\section{Limits and scaling of the hard-hexagon adlayer}

\subsection{Model and dimensionless groups}

Consider H$_2$ on graphite in the $\sqrt3\times\sqrt3$ arrangement. The model lets each molecule sit above the centre of a carbon hexagon. These centres form a triangular lattice whose constant is that of graphite, $a=$ 2.461 \AA{} (compiled value, Wikipedia). A site holds at most one molecule, and two molecules on neighbouring sites cost an energy $V$. More distant molecules do not interact. For $V/k_BT\to\infty$ this is the hard-hexagon model.

The layer exchanges molecules with an ideal gas at pressure $P$ and temperature $T$. Each site is an isotropic harmonic well of frequency $\omega$, with its bottom at $-\varepsilon$ relative to a gas molecule at rest. The rotational partition function is taken to be the same in the gas and in the well, so it cancels. With molecular mass $m$ and
\begin{equation}
\lambda=\frac{h}{\sqrt{2\pi mk_BT}},\qquad u=\frac{\hbar\omega}{k_BT},\qquad q(u)=\frac{1}{[2\sinh(u/2)]^{3}},
\end{equation}
the activity of a site is
\begin{equation}
z=\frac{P\lambda^3}{k_BT}\,q(u)\,e^{\varepsilon/k_BT}.
\label{eq:z}
\end{equation}

The seven quantities $P,k_BT,m,\hbar,\varepsilon,\omega,V$ involve three mechanical dimensions and therefore give four groups: $P\lambda^3/k_BT$, $\varepsilon/k_BT$, $u$ and $V/k_BT$. The first three enter the site occupation through $z$ alone, and the fourth through
\begin{equation}
w=e^{-V/k_BT}.
\end{equation}
A fifth group, $a/\lambda$, drops out because neither the site weight nor the pair weight contains $a$. The lattice constant returns when results are expressed per area.

Let $\Xi$ be the grand partition function of $N$ sites and $\kappa=\lim_{N\to\infty}\Xi^{1/N}$. The mean occupation per site, the coverage relative to a complete $\sqrt3\times\sqrt3$ layer and the spreading pressure are
\begin{equation}
\rho=z\frac{d\ln\kappa}{dz},\qquad \theta=3\rho,\qquad \phi=\frac{2k_BT}{\sqrt3\,a^2}\ln\kappa .
\end{equation}

\subsection{Small and large activity, weak and strong repulsion}

\paragraph{Dilute layer.} At second order in $z$, a molecule loses its own site completely and each of its six neighbouring sites with weight $1-w$. Hence
\begin{equation}
\ln\kappa=z-\frac{7-6w}{2}z^2+O(z^3),\qquad \rho=z-(7-6w)z^2+O(z^3).
\label{eq:dilute}
\end{equation}
The correction equals the leading term at $z=1/(7-6w)$, which is $1/7$ for hard hexagons.

\paragraph{Weak repulsion.} At $V=0$ the sites are independent, with $\kappa=1+z$ and $\rho_0=z/(1+z)$. There are three bonds per site, so first-order perturbation theory gives $\ln\kappa=\ln(1+z)-3(V/k_BT)\rho_0^2$ and
\begin{equation}
\rho=\frac{z}{1+z}-\frac{6V}{k_BT}\frac{z^2}{(1+z)^3}+O\!\left[\left(\frac{V}{k_BT}\right)^2\right].
\end{equation}

\paragraph{Dense layer of hard hexagons.} Let sublattice 1 of the three $\sqrt3\times\sqrt3$ sublattices be full. Independent vacancies contribute $\ln(1+1/z)$ per site of this sublattice. At order $z^{-2}$ one can also remove three molecules around a site of another sublattice and put one molecule there. There are two such sites per site of sublattice 1, so
\begin{equation}
3\ln\kappa=\ln z+\frac1z+\frac{3}{2z^2}+O(z^{-3}),\qquad
\theta=1-\frac1z-\frac3{z^2}+O(z^{-3}).
\label{eq:dense}
\end{equation}

\paragraph{Dense layer with finite repulsion.} An extra molecule on sublattice 2 or 3 touches three others and has weight $zw^3$. Take $w\to0$ with $z$ of order $w^{-3/2}$, so that vacancies and extra molecules have comparable weights. Then
\begin{equation}
\theta=1-\frac1z+2w^3z+O(w^2).
\label{eq:window}
\end{equation}
The two defect terms cancel at
\begin{equation}
z_*=\frac{w^{-3/2}}{\sqrt2}.
\label{eq:zstar}
\end{equation}
At the same point the leading response $d\theta/d\ln z=1/z+2w^3z$ has its minimum, $2/z_*$. Vacancies dominate below $z_*$ and extra molecules above it.

\subsection{The critical activity}

The remaining regime lies between the dilute and the dense layer. Take $w=0$ and define
\begin{equation}
Q(x)=\prod_{n\ge1}(1-x^n),
\end{equation}
\begin{equation}
G(x)=\prod_{n\ge1}\frac1{(1-x^{5n-4})(1-x^{5n-1})},\qquad
H(x)=\prod_{n\ge1}\frac1{(1-x^{5n-3})(1-x^{5n-2})}.
\end{equation}
Baxter's solution in the limit of an infinite lattice has two branches. In the ordered layer, $0<x<1$,
\begin{equation}
z=\frac1x\left[\frac{G(x)}{H(x)}\right]^5,\qquad
\kappa=\frac{G(x)^3Q(x^5)^2Q(x)}{x^{1/3}H(x)^2Q(x^3)^3}.
\label{eq:high}
\end{equation}
The difference between the occupations of the favoured sublattice and of either other one is
\begin{equation}
R=\rho_1-\rho_2=\frac{Q(x)Q(x^5)}{Q(x^3)^2}.
\label{eq:R}
\end{equation}
In the disordered layer, $-1<x<0$, one has $R=0$ and
\begin{equation}
z=-x\left[\frac{H(x)}{G(x)}\right]^5,\qquad
\kappa=\frac{H(x)^3Q(x^5)^2Q(x^2)^2Q(x^3)^3}{G(x)^2Q(x)Q(x^6)^6}.
\label{eq:low}
\end{equation}

Ramanujan's identity for the quotient $H/G$ states
\begin{equation}
\frac{G^5}{xH^5}-11-\frac{xH^5}{G^5}=\frac{Q(x)^6}{x\,Q(x^5)^6}.
\end{equation}
On the ordered branch the first term is $z$ and the last term on the left is $-1/z$. On the disordered branch the first term is $-1/z$ and the last is $z$. Both branches therefore obey
\begin{equation}
t\equiv z-\frac1z-11=\frac{Q(x)^6}{x\,Q(x^5)^6}.
\label{eq:t}
\end{equation}

The behaviour for $|x|\to1$ follows from Dedekind's transformation, valid for $s>0$:
\begin{equation}
Q(e^{-2\pi s})=s^{-1/2}\exp\!\left[\frac{\pi}{12}\left(s-\frac1s\right)\right]Q(e^{-2\pi/s}).
\end{equation}
Combined with $Q(-y)=Q(y^2)^3/[Q(y)Q(y^4)]$ it gives
\begin{equation}
Q(-e^{-\pi s})=s^{-1/2}\exp\!\left[\frac{\pi}{24}\left(s-\frac1s\right)\right]Q(-e^{-\pi/s}).
\end{equation}
Introduce the conjugate variable
\begin{equation}
p=\begin{cases}\exp\!\left[\dfrac{4\pi^2}{5\ln x}\right], & 0<x<1,\\
-\exp\!\left[\dfrac{\pi^2}{5\ln|x|}\right], & -1<x<0.\end{cases}
\end{equation}
Applied to Eq.~(\ref{eq:t}), the transformations give on both branches
\begin{equation}
t=5^3p\left[\frac{Q(p^5)}{Q(p)}\right]^6=5^3p\,(1+6p+\dots).
\label{eq:tp}
\end{equation}
As $|x|\to1$, $p\to0$ and $t\to0$. The critical activity is thus the positive root of $z-1/z=11$:
\begin{equation}
z_c=\frac{11+5\sqrt5}{2}=\left(\frac{1+\sqrt5}{2}\right)^5 .
\label{eq:zc}
\end{equation}
Its value is 11.1.

\subsection{Critical density, exponents and corrections}

From the definitions, $GH=Q(x^5)/Q(x)$. Writing $G^3/H^2=(G/H)^{5/2}(GH)^{1/2}$ in Eq.~(\ref{eq:high}), and proceeding likewise in Eq.~(\ref{eq:low}), expresses $\kappa$ through $z$ and $Q$. Dedekind's transformation then gives, for the ordered layer,
\begin{equation}
\kappa=\frac{3^{3/2}}{5^{5/4}}\,z^{1/2}\,\frac{Q(p)^{5/2}Q(p^5)^{1/2}}{Q(p^{5/3})^3},
\end{equation}
and for the disordered layer, with $\bar p=|p|$,
\begin{equation}
\kappa=\frac{3^{3/2}}{5^{5/4}}\,z^{1/2}\,
\frac{Q(-\bar p)^{5/2}Q(\bar p^{10})^2Q(-\bar p^{5/3})^3}{Q(-\bar p^5)^{3/2}Q(\bar p^{10/3})^6}.
\end{equation}
Since $\ln Q(p)=-p-\tfrac32p^2+O(p^3)$, both expressions reduce to
\begin{equation}
\ln\kappa=\ln\frac{3^{3/2}}{5^{5/4}}+\frac12\ln z-\frac52p+3|p|^{5/3}-\frac{15}{4}p^2+O(|p|^3).
\label{eq:lnk}
\end{equation}

The natural distance from the transition is
\begin{equation}
\ell=\ln\frac{z}{z_c},
\end{equation}
which at fixed $T$ is the change of chemical potential divided by $k_BT$. From Eq.~(\ref{eq:t}),
\begin{equation}
\frac{dt}{d\ell}=z+\frac1z=\sqrt{(11+t)^2+4}=5\sqrt5\left(1+\frac{11t}{5^3}+\dots\right).
\end{equation}
With Eq.~(\ref{eq:tp}) this becomes
\begin{equation}
\frac{dp}{d\ell}=c\,[1-p+O(p^2)],\qquad c=5^{-3/2},\qquad p=c\ell-\frac{c^2\ell^2}{2}+O(\ell^3).
\label{eq:p}
\end{equation}

Differentiating Eq.~(\ref{eq:lnk}) with respect to $\ell$ gives at $p=0$
\begin{equation}
\rho_c=\frac12-\frac52c=\frac{5-\sqrt5}{10},
\end{equation}
that is, 0.276. The next terms are
\begin{equation}
\rho-\rho_c=\operatorname{sgn}(\ell)\left[5^{-3/2}|\ell|^{2/3}-5^{-2}|\ell|\right]+O(|\ell|^{5/3}).
\label{eq:rho}
\end{equation}
The two displayed terms have the same magnitude on both sides of the transition. The response follows as
\begin{equation}
\frac{d\rho}{d\ell}=\frac23\,5^{-3/2}|\ell|^{-1/3}-5^{-2}+O(|\ell|^{2/3}).
\end{equation}
With the convention that the second derivative of $\ln\kappa$ diverges as $|\ell|^{-\alpha}$, this means $\alpha=1/3$.

The same transformation of Eq.~(\ref{eq:R}) gives
\begin{equation}
R=\frac{3}{\sqrt5}\,p^{1/9}\frac{Q(p)Q(p^5)}{Q(p^{5/3})^2},
\end{equation}
and with Eq.~(\ref{eq:p})
\begin{equation}
R=\frac{3}{\sqrt5}(c\ell)^{1/9}\left[1-\frac{19}{18}c\ell+O(\ell^{5/3})\right],\qquad \ell>0.
\label{eq:Rcrit}
\end{equation}
Hence $R\propto\ell^{\beta}$ with $\beta=1/9$. The pair $\alpha=1/3$, $\beta=1/9$ is that of the two-dimensional three-state Potts class.

\subsection{Where the crossovers lie}

Series for the dilute and dense layers run in powers of $x$, and the critical series in powers of $p$ and its fractional powers. Define the crossover as the point where the two variables coincide, $x=p$. This requires $\ln x=-2\pi/\sqrt5$ on the ordered branch and $\ln|x|=-\pi/\sqrt5$ on the disordered one. Multiplying Eq.~(\ref{eq:t}) by Eq.~(\ref{eq:tp}) at $x=p$ cancels all products:
\begin{equation}
t^2=5^3,\qquad t=\pm5\sqrt5 .
\end{equation}
Since $11+5\sqrt5=2z_c$ and $11-5\sqrt5=-2/z_c$, the crossover activities are
\begin{equation}
z_+=z_c+\sqrt{z_c^2+1},\qquad z_-=\sqrt{1+z_c^{-2}}-z_c^{-1}.
\label{eq:cross}
\end{equation}
They equal 22.2 and 0.914. On a logarithmic scale the critical regime extends further towards the dilute side, by 2.50 in $|\ell|$, than towards the dense side, by 0.695.

With finite repulsion the dense hard-hexagon regime is bounded above by $z_*$. Extrapolating Eq.~(\ref{eq:zstar}) defines a temperature scale at which $z_*$ falls to the hard-hexagon value $z_c$:
\begin{equation}
T_V=\frac{3V}{2k_B\ln(\sqrt2\,z_c)} .
\label{eq:TV}
\end{equation}

The parameter $u$ acts through the pressure. Equation~(\ref{eq:z}) gives the critical pressure
\begin{equation}
P_c=z_c\frac{k_BT}{\lambda^3}\left[2\sinh\frac u2\right]^3e^{-\varepsilon/k_BT},
\label{eq:Pc}
\end{equation}
with the limits
\begin{equation}
P_c=z_ck_BT\left(\frac{m\omega^2}{2\pi k_BT}\right)^{3/2}e^{-\varepsilon/k_BT}\left[1+\frac{u^2}{8}+O(u^4)\right],\qquad u\to0,
\end{equation}
\begin{equation}
P_c=z_c\frac{k_BT}{\lambda^3}\,e^{-(\varepsilon-3\hbar\omega/2)/k_BT}\left[1-3e^{-u}+O(e^{-2u})\right],\qquad u\to\infty.
\end{equation}
Planck's constant cancels from the leading classical form. In the quantum form the zero-point energy reduces the binding. The ratio of the leading quantum to the leading classical form is $(e^{u/2}/u)^3$. It never reaches 1 and is smallest at $u=2$, so the two forms come closest at $T_\omega=\hbar\omega/2k_B$, which serves as the crossover temperature.

At fixed pressure, temperature moves the layer through the transition according to
\begin{equation}
-\frac{d\ln z}{d\ln T}=\Lambda=\frac52+\frac{\varepsilon}{k_BT}-\frac{3u}{2}\coth\frac u2 .
\label{eq:Lam}
\end{equation}

\subsection{Numbers for H$_2$ on graphite}

The lattice constant fixes the areal densities of the model. The complete $\sqrt3\times\sqrt3$ layer holds 6.36 molecules per nm$^2$, and the critical layer 5.27 per nm$^2$. The critical coverage is $\theta_c=$ 0.829.

The energies are assumed parameters: a well depth $\varepsilon=$ 50 meV, a level spacing $\hbar\omega=$ 5 meV and a neighbour repulsion $V=$ 10 meV. The molecular mass is 2.016 amu and the temperature is 25 K. The pressures and temperatures below are results of this model.

The thermal wavelength is 2.46 \AA{} and $u=$ 2.32. The temperature lies below $T_\omega=$ 29.0 K, on the quantum side, where the first correction $3e^{-u}$ amounts to 0.295. The pair weight is $w=$ 0.00964, and $T$ also lies below $T_V=$ 63.2 K. The activities $z_-$, $z_c$ and $z_+$ are those of the hard-hexagon limit $w\to0$.

\begin{center}
\begin{tabular}{llll}
\hline
Boundary & Meaning & $z$ & $P$ (Pa)\\
\hline
$z_-$ & dilute to critical & 0.914 & 0.0421\\
$z_c$ & transition & 11.1 & 0.511\\
$z_+$ & critical to dense & 22.2 & 1.02\\
$z_*$ & vacancies to extra molecules & 747 & 34.4\\
\hline
\end{tabular}
\end{center}

At the transition $\kappa_c=(3^{3/2}/5^{5/4})z_c^{1/2}$ has the value 2.31, and the spreading pressure is 34.5 meV/nm$^2$.

The small exponent $\beta$ makes order rise steeply. At a pressure 1\,\% above $P_c$, the two displayed terms of Eq.~(\ref{eq:Rcrit}) give $R=$ 0.614, while those of Eq.~(\ref{eq:rho}) raise $\theta$ by 0.0112. Along an isobar $\Lambda=$ 21.5. To first order in the temperature change, cooling by 0.809 K from the transition brings the layer to the crossover $z_+$.

The pressure $P$ at each of the four boundaries is plotted against temperature, with $\varepsilon=$ 50 meV, $\hbar\omega=$ 5 meV, $V=$ 10 meV and a molecular mass of 2.016 amu held fixed. All four curves rise steeply, so cooling at constant pressure takes the layer from the dilute through the critical to the dense regime. The dense hard-hexagon regime, between $z_+$ and $z_*$, narrows on the logarithmic pressure scale as the temperature rises.

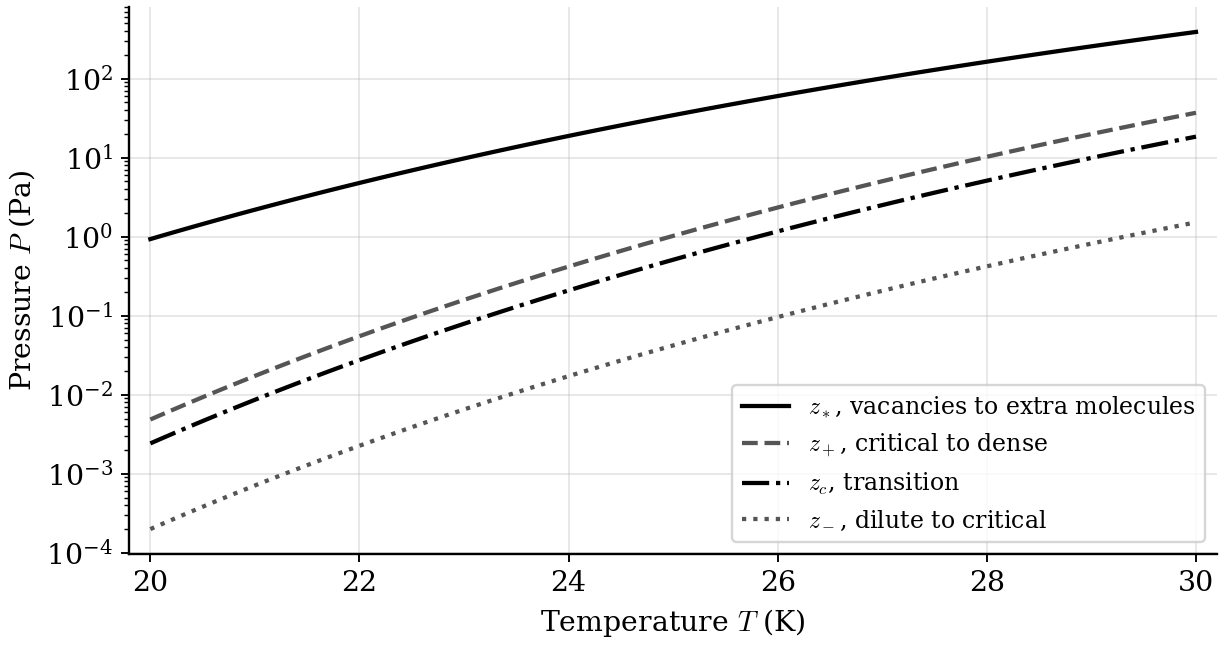

